Flux-tube lower bound on the capacitance of a rectangular wire over a plane

Conventions. A straight wire of rectangular cross-section has width w and thickness t. Its bottom face lies at height h above a conducting plane at y = 0. The y axis runs upward through the middle of the wire, so the wire occupies −w/2 ≤ x ≤ w/2 and h ≤ y ≤ h + t. The wire is at potential V > 0 and the plane at potential 0. A linear dielectric of uniform permittivity ε fills the rest of the half-space y > 0. The wire is long enough to be treated as infinite, so the field has no component along it, and every charge, flux, energy and capacitance below is taken per unit length. C/L is the capacitance per unit length, λ = (C/L) V is the charge per unit length, and ln is the natural logarithm. SI units are used, so the flux of D out of the wire equals λ.

An insulating sheet means a surface of zero thickness that no flux of D can cross. A flux tube is the space between two neighbouring sheets that run from the wire to the plane.

PROBLEM 1. Why confining the flux gives a lower bound

Let G be a trial flux field in the dielectric. It has zero divergence, its normal component is continuous across every internal surface, and its net flux out of the wire is λ. Far away it falls off at least as fast as 1/ρ², where ρ is the distance from the origin. G need not be the gradient of any potential. Show that its energy

U[G] = ∫ G²/(2ε) dA

satisfies U[G] ≥ λ²/(2C/L), and explain what this says about insulating sheets.

Solution

Let φ be the true potential and D = −ε∇φ the true flux field. The true energy is U[D] = λV/2 = λ²/(2C/L).

Write G = D + δ. Both G and D have zero divergence and carry the flux λ out of the wire. Hence δ has zero divergence and zero net flux out of the wire. Expanding the square gives

U[G] = U[D] + ∫ D·δ/ε dA + ∫ δ²/(2ε) dA.

In the middle term D/ε = −∇φ. Since δ has zero divergence, ∇φ·δ = ∇·(φδ), and the divergence theorem turns the term into boundary integrals of φδ:

• On the wire φ = V is constant, and it multiplies the net flux of δ, which is zero.
• On the plane φ = 0.
• On a distant semicircle φ falls off as 1/ρ, because the wire and its image in the plane carry opposite charges. There δ falls off at least as 1/ρ², while the length of the arc grows as ρ. The integral therefore tends to zero.

The middle term vanishes, and the last term cannot be negative. Therefore U[G] ≥ U[D] = λ²/(2C/L), or

C/L ≥ λ²/(2U[G]).

This is Thomson's principle. Sheets remove from the set of trial fields all those that cross a sheet. The lowest energy at fixed charge can then rise or stay the same, but it cannot fall. Inserting sheets therefore cannot raise the capacitance, and any field confined to tubes yields a lower bound.

PROBLEM 2. Sharing the charge among the tubes

A tube of constant width b and length ℓ carries the flux λ₁, spread evenly over its width. Find its energy and its capacitance c₁. Then let several tubes with capacitances c₁, c₂, … carry fluxes λ₁, λ₂, … whose sum is λ. Which division gives the best lower bound, and what is that bound?

Solution

The flux density in the tube is λ₁/b. For a straight tube the area is bℓ, and the same holds for a curved tube in the limit of small b, with ℓ measured along the tube. The energy is

(λ₁/b)² bℓ/(2ε) = λ₁² ℓ/(2εb) = λ₁²/(2c₁), with c₁ = εb/ℓ.

For two tubes, direct expansion confirms the identity

λ₁²/c₁ + λ₂²/c₂ = (λ₁ + λ₂)²/(c₁ + c₂) + (c₂λ₁ − c₁λ₂)²/[c₁c₂(c₁ + c₂)].

The last term is a square over a positive quantity. It vanishes when λ₁/c₁ = λ₂/c₂, that is, when both tubes have the same voltage between their ends. At fixed total flux this division has the lowest energy, and the pair then acts as a single tube of capacitance c₁ + c₂.

Adding further tubes one at a time repeats the argument. The lowest energy is λ²/(2Σc), where Σc is the sum of all tube capacitances. Inserted into the result of Problem 1, it gives

C/L ≥ Σc.

The task is now geometric: fill part of the dielectric with tubes that do not overlap, and add their capacitances in parallel.

PROBLEM 3. The vertical tubes below the wire

Place vertical sheets between the bottom face of the wire and the plane. Find the total capacitance of the tubes between them.

Solution

A tube of width dx has length h, so its capacitance is ε dx/h. The tubes cover −w/2 < x < w/2, and their sum is

c(bottom) = ε w/h.

With the voltage V across each tube, the flux density is εV/h, directed downward. This is the parallel-plate term. Here it is a rigorous part of a lower bound, because the vertical sheets at x = ±w/2 let no flux leave the strip sideways.

PROBLEM 4. The quarter-circle tubes at the sides

On the right of the wire, place sheets along quarter circles centred on the point P = (w/2, 0), which lies on the plane directly below the right side wall. Let r be the distance from P, with h < r < h + t.

(a) Show that each arc joins the side wall to the plane and that these tubes do not overlap those of Problem 3.
(b) Find the capacitance of the tubes on both sides together.
(c) Confirm the result from the flux field itself.

Solution

(a) The arc of radius r starts at (w/2, r). For h < r < h + t this point lies on the side wall. The arc ends at (w/2 + r, 0), on the plane. It meets both conductors at right angles. All its points between the ends have x > w/2, whereas the vertical tubes lie at |x| < w/2, so the two sets do not overlap.

(b) The arc has length πr/2. A tube between r and r + dr therefore has the capacitance

dc = ε dr/(πr/2) = (2ε/π) dr/r.

Integration over the height of the wall gives, for one side,

(2ε/π) ∫ dr/r from h to h + t = (2ε/π) ln(1 + t/h).

The left side is the mirror image, so

c(sides) = (4ε/π) ln(1 + t/h).

(c) With the voltage V across every arc, the flux density is 2εV/(πr), directed along the arc from wall to plane. Let X = x − w/2. The components of the field are then

Gx = (2εV/π) y/(X² + y²), Gy = −(2εV/π) X/(X² + y²).

Their divergence is proportional to −2Xy/(X² + y²)² + 2Xy/(X² + y²)², which is zero. The field is therefore admissible in Problem 1. Its energy on one side is

∫∫ [2εV/(πr)]²/(2ε) r dr dθ, with θ from 0 to π/2 and r from h to h + t,

which equals (εV²/π) ln(1 + t/h). This is V²/2 times the one-sided capacitance found in (b), as it must be.

PROBLEM 5. The assembled bound

Combine the tubes into a lower bound on C/L. Show that the inequality is strict, and find when the side walls contribute more to the bound than the bottom face.

Solution

Set the trial field to zero outside the tubes. No flux crosses the outermost sheets, so the normal component remains continuous there. Every tube has the same voltage V between its ends, which is the best division found in Problem 2. Adding the capacitances gives

C/L ≥ ε [w/h + (4/π) ln(1 + t/h)].

To see that equality cannot occur, look at the space above the wire, where the trial field is zero. Equality in Problem 1 requires δ = 0, so the true field would have to vanish there too. In a uniform dielectric the true potential is harmonic. A harmonic function that is constant in an open part of a connected region is constant throughout that region. The potential, however, changes from V on the wire to 0 on the plane. The inequality is therefore strict for every positive w, t and h.

The sides contribute more than the bottom when

(4/π) ln(1 + t/h) > w/h.

The trial field omits all flux outside the tubes: above the wire, beyond the outermost arcs r = h + t, and in the quarter discs r < h beside the vertical tubes. The next problem supplies a way to measure what this omission costs.

PROBLEM 6. A bracket from round wires

(a) Show that a conductor enclosing another one has at least as large a capacitance to the plane.
(b) Find C/L for a round wire of radius R whose axis is at height H > R.
(c) Use both results to bracket the capacitance of the rectangular wire for w ≤ t.

Solution

(a) Take the true flux field of the inner conductor with charge λ, and keep the part outside the outer conductor. This part has zero divergence and carries the flux λ out of the outer conductor, so it is a trial field for that conductor. Its energy is at most λ²/(2C/L) of the inner conductor, since some area has been removed. By Problem 1 it is at least λ²/(2C/L) of the outer one. Hence C/L(outer) ≥ C/L(inner).

(b) Put a line charge λ at height a and its image −λ at height −a, with a² = H² − R². Their potential is

φ = (λ/(4πε)) ln{[x² + (y + a)²]/[x² + (y − a)²]},

which is zero on the plane. On the circle x² + (y − H)² = R² we have x² + y² = 2Hy − a². The numerator becomes 2y(H + a) and the denominator 2y(H − a). Their ratio is constant:

(H + a)/(H − a) = (H + a)²/R².

The circle is therefore an equipotential. It encloses the line charge λ, because a² = (H − R)(H + R) places a between H − R and H + R. With ln[(H + a)/R] = arcosh(H/R), the potential of the round wire is (λ/(2πε)) arcosh(H/R), and

C/L = 2πε/arcosh(H/R).

(c) For w ≤ t, a circle of radius w/2 centred at height h + w/2 fits inside the rectangle. For it H/R = 1 + 2h/w. The circle through the four corners has radius √(w² + t²)/2 and its centre at height h + t/2. If it stays clear of the plane, so that √(w² + t²) < 2h + t, part (a) gives

2πε/arcosh(1 + 2h/w) ≤ C/L ≤ 2πε/arcosh[(2h + t)/√(w² + t²)].

PROBLEM 7. A tungsten line over silicon dioxide

A W line is 30 nm wide and 50 nm thick. Its bottom face lies 100 nm above a conducting plane, with SiO₂ between them. The model treats the line as an equipotential and lets the same oxide surround its sides and top. The oxide has an assumed relative permittivity of 3.9.

(a) Evaluate the flux-tube bound.
(b) Compare it with the bracket of Problem 6 and decide whether it can serve as an estimate of the line's capacitance.

Solution

(a) The two terms in the bracket of the bound are

w/h = 0.300
(4/π) ln(1 + t/h) = 0.516

Their sum is 0.816. The side walls contribute more than the bottom face. With ε = 34.5 pF/m,

C/L > 28.2 pF/m.

Since 1 pF/m equals 1 aF/µm, each micrometre of line contributes more than 28.2 aF. The bottom term alone would guarantee 10.4 pF/m.

(b) The line is narrower than it is thick, and the circle through its corners stays clear of the plane, so both conditions of Problem 6 hold. The bracket is

79.6 pF/m ≤ C/L ≤ 102 pF/m.

The flux-tube value lies below this whole interval. The two results agree, since one is a lower bound and the other encloses the capacitance. The bracket also shows that the capacitance of the model line is at least 2.82 times the flux-tube value.

For this geometry the flux-tube formula is thus a guaranteed floor and a poor estimate. In a delay calculation with a fixed driver resistance and this line as the sole load, the delay is proportional to C/L. Inserting the floor would make the delay too short by at least the same factor of 2.82. For such a calculation the bracket from the round wires is the better input.

The flux-tube bound is compared with the round-wire bracket in the plot, as the height h varies at fixed w = 30 nm, t = 50 nm and relative permittivity 3.9. As the line is raised, the flux-tube bound falls further and further below the bracket. At the smallest heights shown it lies above the curve of the inner round wire, and there it is the better of the two lower bounds.

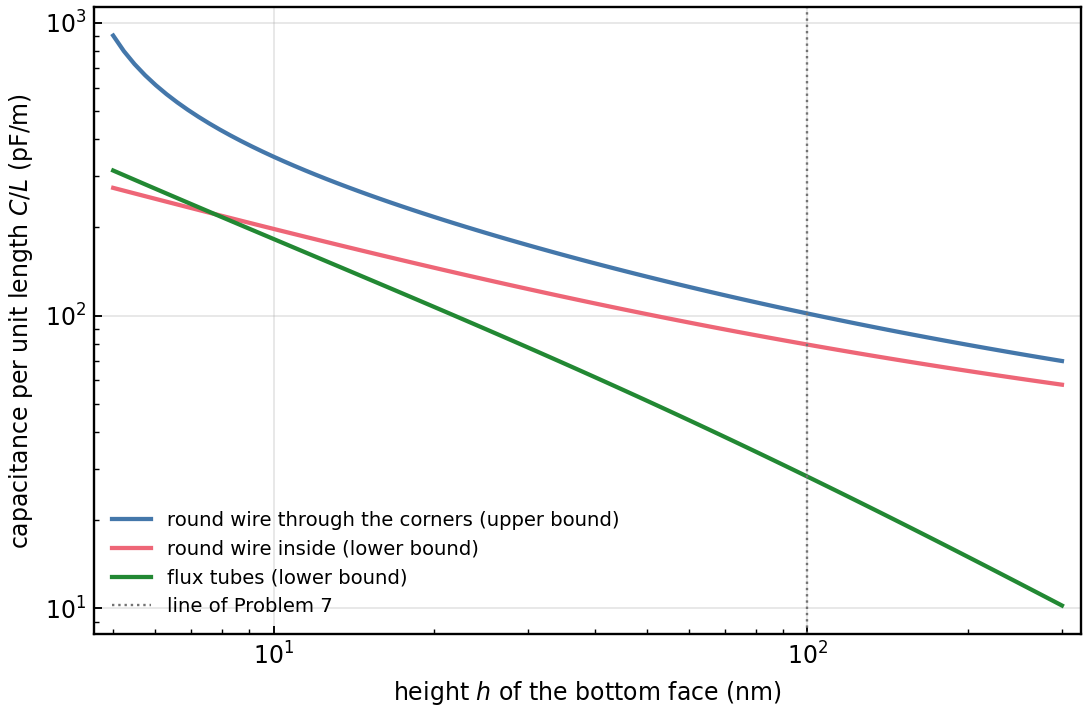

